\paragraph{Problem 1 (at ``hybrids on one atom couple through $V_1$'').}
A connected network has $N$ atoms, each bonded to four distinct neighbours; a crystal is closed by periodic boundary conditions. Each atom has four electrons, one $s$ orbital of energy $e_s$ and three $p$ orbitals of energy $e_p>e_s$. All orbitals are orthonormal, the electrons are independent, and there is no spin--orbit term. The two $sp^3$ hybrids that face each other along a bond are coupled by $V_2<0$, the same for all bonds, and all other interatomic elements are zero. Find $V_1$, and write this Weaire--Thorpe Hamiltonian in terms of two operators whose squares are one.

\emph{Solution.} The hybrids are $h_j=(s+\boldsymbol\sigma_j\cdot\mathbf p)/2$, with $\boldsymbol\sigma_j=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$ in local axes. Since $\boldsymbol\sigma_j\cdot\boldsymbol\sigma_l=-1$ for $j\ne l$,
\begin{equation}
V_1=\langle h_j|H|h_l\rangle=\frac{e_s-e_p}{4}.
\end{equation}
Put $\Delta=e_p-e_s$, $a=|V_1|=\Delta/4$ and $b=|V_2|$. Let $P$ project on the $s$ orbitals, and let $B$ exchange the two hybrids of each bond, so that $B=+1$ on bonding and $B=-1$ on antibonding combinations. Then $H=e_sP+e_p(1-P)-bB$. With $Q=2P-1$,
\begin{equation}\label{wt:K}
K\equiv H-\frac{e_s+e_p}{2}=-2aQ-bB,\qquad Q^2=B^2=1 .
\end{equation}
The eigenvalues $\kappa$ of $K$ are energies measured from the midpoint of the atomic levels. Levels are counted without spin.

\paragraph{Problem 2 (at ``for any tetrahedral network'').}
Find an interval free of levels without using periodicity.

\emph{Solution.} $Q$ and $B$ are Hermitian with square one, so both preserve the norm. For a normalised eigenvector $\psi$, the vector $-\kappa\psi$ is therefore the sum of two vectors of lengths $2a$ and $b$. The triangle inequality gives
\begin{equation}\label{wt:bound}
|b-2a|\le|\kappa|\le b+2a .
\end{equation}
The points $\kappa=2a-b$ and $\kappa=b-2a$ are the energies $e_p-b$ and $e_s+b$, those of a bonding $p$ state and an antibonding $s$ state. No level lies strictly between them, however the atoms are connected. The width of this interval is $|2b-4a|$.

\paragraph{Problem 3 (at ``two bands are flat'').}
To place the electrons, the levels must be counted. Express all $4N$ of them through the adjacency matrix $A$, with $A_{ik}=1$ for bonded atoms and $0$ otherwise.

\emph{Solution.} The orbital $s_i$ is half the sum of the four hybrids of atom $i$, so $\langle s_i|B|s_k\rangle=A_{ik}/4$. Let $x_n$ be the $N$ eigenvalues of $A/4$. For any real vector $c$,
\begin{equation}\label{wt:sum}
c^{T}\left(1\pm\frac A4\right)c=\frac14\sum_{\text{bonds }ik}(c_i\pm c_k)^2\ge0 ,
\end{equation}
hence $-1\le x_n\le1$. Each orthonormal eigenvector defines a pure $s$ state $u_n=\sum_i c_i s_i$ with $PBu_n=x_nu_n$. For $|x_n|<1$ put $y_n=\sqrt{1-x_n^2}$ and define $w_n$ by the first of the relations
\begin{equation}
Bu_n=x_nu_n+y_nw_n,\qquad Bw_n=y_nu_n-x_nw_n .
\end{equation}
The second follows from $B^2=1$. The $w_n$ are pure $p$ states, and they are orthonormal because the $Bu_n$ are. In the basis $(u_n,w_n)$, dropping the index,
\begin{equation}\label{wt:block}
K=-\begin{pmatrix}2a+bx&by\\ by&-2a-bx\end{pmatrix},
\end{equation}
with eigenvalues $\pm R(x)$, where
\begin{equation}\label{wt:R}
R(x)=\sqrt{4a^2+b^2+4abx}.
\end{equation}

Suppose $n_+$ of the $x_n$ equal $+1$ and $n_-$ equal $-1$. For these $Bu_n=\pm u_n$, and the block shrinks to the single level $\kappa=-2a\mp b$. The space orthogonal to all blocks has dimension $2N+n_++n_-$ and is pure $p$, so $K=2a-bB$ there. The trace of $B$ vanishes in the full space and in each $2\times2$ block; in the remaining space it is therefore $n_--n_+$. That space thus holds $N+n_-$ levels at $2a-b$ and $N+n_+$ levels at $2a+b$.

The $n_-$ and $n_+$ surplus levels supply the members of $\pm R(\mp1)$ that the shrunken blocks lack. The spectrum consists of four bands of $N$ levels each, two of them flat. Since $|b-2a|\le R\le b+2a$, they are ordered as
\begin{equation}\label{wt:order}
-R(x_n)\;\le\;2a-b\;\le\;+R(x_m)\;\le\;2a+b
\end{equation}
for all $n$ and $m$.

\paragraph{Problem 4 (at ``the gap is $2|V_2|-4|V_1|$'').}
Find the gap $E_g$ between the highest filled and the lowest empty level. When does the quoted expression hold?

\emph{Solution.} The $4N$ electrons fill $2N$ levels, the first two bands of \eqref{wt:order}. Level $2N$ lies at $2a-b$ and level $2N+1$ at $R(x_{\min})$, where $x_{\min}$ is the smallest $x_n$. Hence
\begin{equation}\label{wt:general}
E_g=R(x_{\min})+b-2a\;\ge\;|b-2a|+b-2a ,
\end{equation}
with equality if and only if $x_{\min}=-1$. By \eqref{wt:sum}, this requires $c_i=-c_k$ across every bond. The atoms must then fall into two classes with every bond joining one class to the other: the network is bipartite, having no closed path with an odd number of bonds. Conversely, such a division supplies the alternating vector $c$, which connectedness fixes up to a factor, so $n_-=1$. For a bipartite network,
\begin{equation}\label{wt:gap}
E_g=\begin{cases}2|V_2|-4|V_1|,&|V_2|>2|V_1|,\\ 0,&|V_2|\le2|V_1|.\end{cases}
\end{equation}
The diamond network is bipartite, its classes being the two face-centred cubic sublattices.

For $b<2a$ the empty interval of Problem 2 reopens with width $4a-2b$, but it now has $N$ levels below it and $3N$ above. In a bipartite network the remaining $2N$ electrons partly fill the $N+1$ levels at $e_p-b$, which is why $E_g$ stays zero.

For a network with odd rings, $2|V_2|-4|V_1|$ is a lower bound, and the gap need not close at $b=2a$. As an example, take the abstract network of five atoms, each bonded to the other four. It has $x=1$ once and $x=-1/4$ four times, so \eqref{wt:general} gives $E_g=b\sqrt{3/2}$ at $b=2a$.

As the ratio $b/2a$ falls at fixed $a$, the plotted gap of a bipartite network such as diamond ($x_{\min}=-1$) drops linearly, closes at $b=2a$ and stays zero below that point. The gap of the five-atom network ($x_{\min}=-1/4$), also in units of $2a$, lies above this lower bound, passes smoothly through $b=2a$ and vanishes only as $b\to0$.

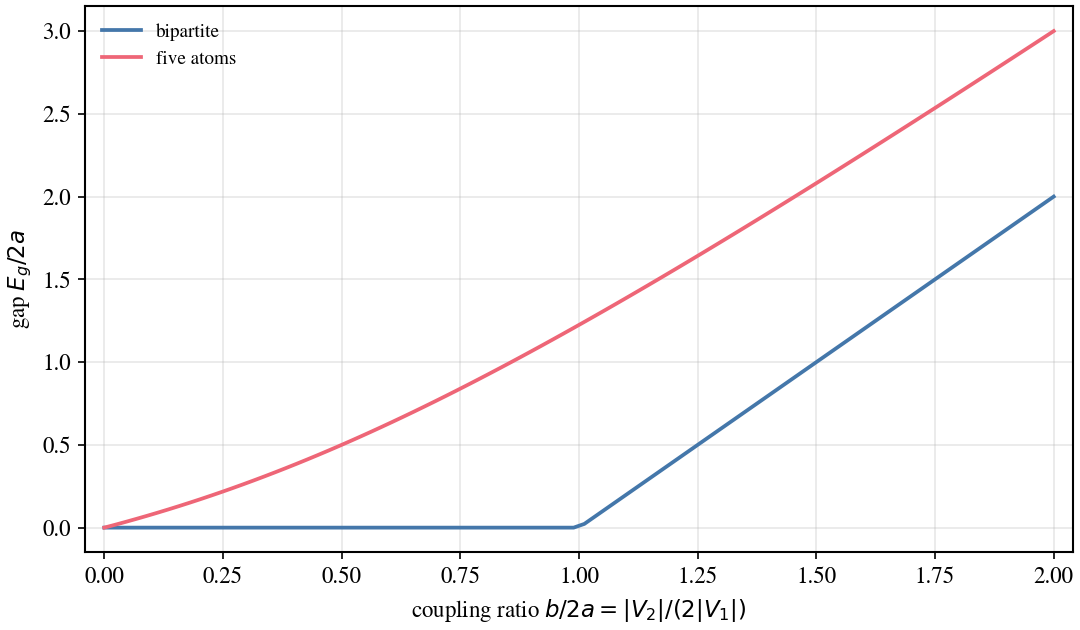

\paragraph{Problem 5 (at ``the spectrum dehybridises'').}
Find the $s$ weight of each band and the number $n_s$ of $s$ electrons per atom for $b\ne2a$. In what sense do $s$ and $p$ bands separate for $b<2a$?

\emph{Solution.} The block \eqref{wt:block} obeys $K^2=R^2$, so the projector on its lower level is $(1-K/R)/2$. The $uu$ element of this projector is the $s$ weight,
\begin{equation}\label{wt:f}
f(x)=\frac12\left[1+\frac{2a+bx}{R(x)}\right],\qquad n_s=\frac2N\sum_n f(x_n).
\end{equation}
The upper level has weight $1-f$, and the flat bands have none. The formula also covers the shrunken blocks: $f(1)=1$, while $f(-1)=0$ for $b>2a$ and $f(-1)=1$ for $b<2a$. A bipartite network has a level with $x=-1$, so its gap closing at $b=2a$ is an inversion: as $b$ decreases, the antibonding $s$ state drops below the bonding $p$ states and becomes occupied.

For $a\to0$, $f=(1+x)/2$. Since $\sum_nx_n=\operatorname{tr}A/4=0$, this gives $n_s=1$, the configuration $s^1p^3$. For $b\to0$, $f=1$ and $n_s=2$, the configuration $s^2p^2$.

For $b<2a$ the numerator $2a+bx$ is positive. The identities
\begin{equation}
\begin{aligned}
R^2-(2a+bx)^2&=b^2(1-x^2),\\
R^2-4a^2(1-x^2)&=(b+2ax)^2
\end{aligned}
\end{equation}
give $(2f-1)^2=1-b^2(1-x^2)/R^2\ge1-b^2/(4a^2)$. Therefore, on any network of Problem 1,
\begin{equation}\label{wt:fmin}
f\ge f_0=\frac12\left[1+\sqrt{1-\left(\frac{2b}{\Delta}\right)^2}\,\right],\qquad n_s\ge2f_0 .
\end{equation}
Each of the $N$ levels below the empty interval is more than half $s$, and each of the $3N$ levels above it is more than half $p$. The separation becomes complete as $b/\Delta\to0$.

\paragraph{Problem 6 (at ``lead loses its $sp^3$ bonding'').}
Take a lead-like model on the diamond network, with an assumed splitting $\Delta=8.0$ eV, which includes a relativistic lowering of $e_s$, and an assumed coupling $b=2.5$ eV. Describe its filling.

\emph{Solution.} The ratio $|V_2|/(2|V_1|)=2b/\Delta=0.625$ is below one, so $E_g=0$. An $s$-like band lies $\Delta-2b=3.0$ eV below the $p$-like bands. By \eqref{wt:fmin}, each of its levels has an $s$ weight of at least $0.890$, and $n_s\ge1.78$. The model is closer to $s^2p^2$ than to $s^1p^3$, and its highest electrons occupy a partly filled $p$ level.

\paragraph{Problem 7 (at ``grey tin lies near the crossover'').}
Model grey tin as a diamond network with $\Delta=\Delta_0+\eta$, where $\eta$ is a scalar-relativistic lowering of $e_s$ at fixed $e_p$ and $b$. Assume $\Delta_0=5.5$ eV, $\eta=0.7$ eV, and the law $b=b_0(d_0/d)^2$ for bond length $d$, with assumed values $b_0=3.0$ eV and $d_0=0.28$ nm. The results belong to this model. (a) Find the gap at $d_0$ without and with $\eta$. (b) Find the bond length $d_c$ of the crossover and the gap at $d=0.27$ nm. (c) Bound $n_s$ at the crossover for $N\to\infty$.

\emph{Solution.} (a) Without the shift, \eqref{wt:gap} gives $E_g=2b_0-\Delta_0=0.50$ eV. Lowering $e_s$ reduces the gap by the same amount until it closes, and the assumed $\eta$ exceeds this gap. With the shift, $|V_1|=1.55$ eV and $|V_2|/(2|V_1|)=0.968$. The antibonding $s$ level lies $\Delta-2b_0=0.20$ eV below the bonding $p$ level, and $E_g=0$.

(b) The condition $2b=\Delta$ gives
\begin{equation}
d_c=d_0\sqrt{\frac{2b_0}{\Delta}}=0.2754\ \text{nm},
\end{equation}
a uniform shortening of the bonds by $1.6$ per cent. For $d<d_c$,
\begin{equation}
E_g=\Delta\left[\left(\frac{d_c}{d}\right)^2-1\right],
\end{equation}
so the gap opens with slope $\mathrm dE_g/\mathrm d\ln d=-2\Delta=-12.4$ eV. At $d=0.27$ nm it is $0.25$ eV.

(c) At $b=2a$ one has $R=b\sqrt{2(1+x)}$, and \eqref{wt:f} becomes $f=(1+\sqrt t\,)/2$ with $t=(1+x)/2$, for $x>-1$. The single level with $x=-1$ contributes at most $2/N$ to $n_s$, so its change of character leaves no jump as $N\to\infty$. The $t_n$ lie between $0$ and $1$ and have mean $1/2$. The inequality $\sqrt t\ge t$ bounds the mean of $\sqrt t$ from below, and the concavity of the square root bounds it from above:
\begin{equation}
\frac32\le n_s\le1+\frac1{\sqrt2}=1.71.
\end{equation}
When its gap closes, the grey-tin model has therefore already gone at least half of the way from $s^1p^3$ to $s^2p^2$. The assumed relativistic shift carries it just past the inversion, and shortening its bonds by more than $1.6$ per cent restores the $sp^3$ gap.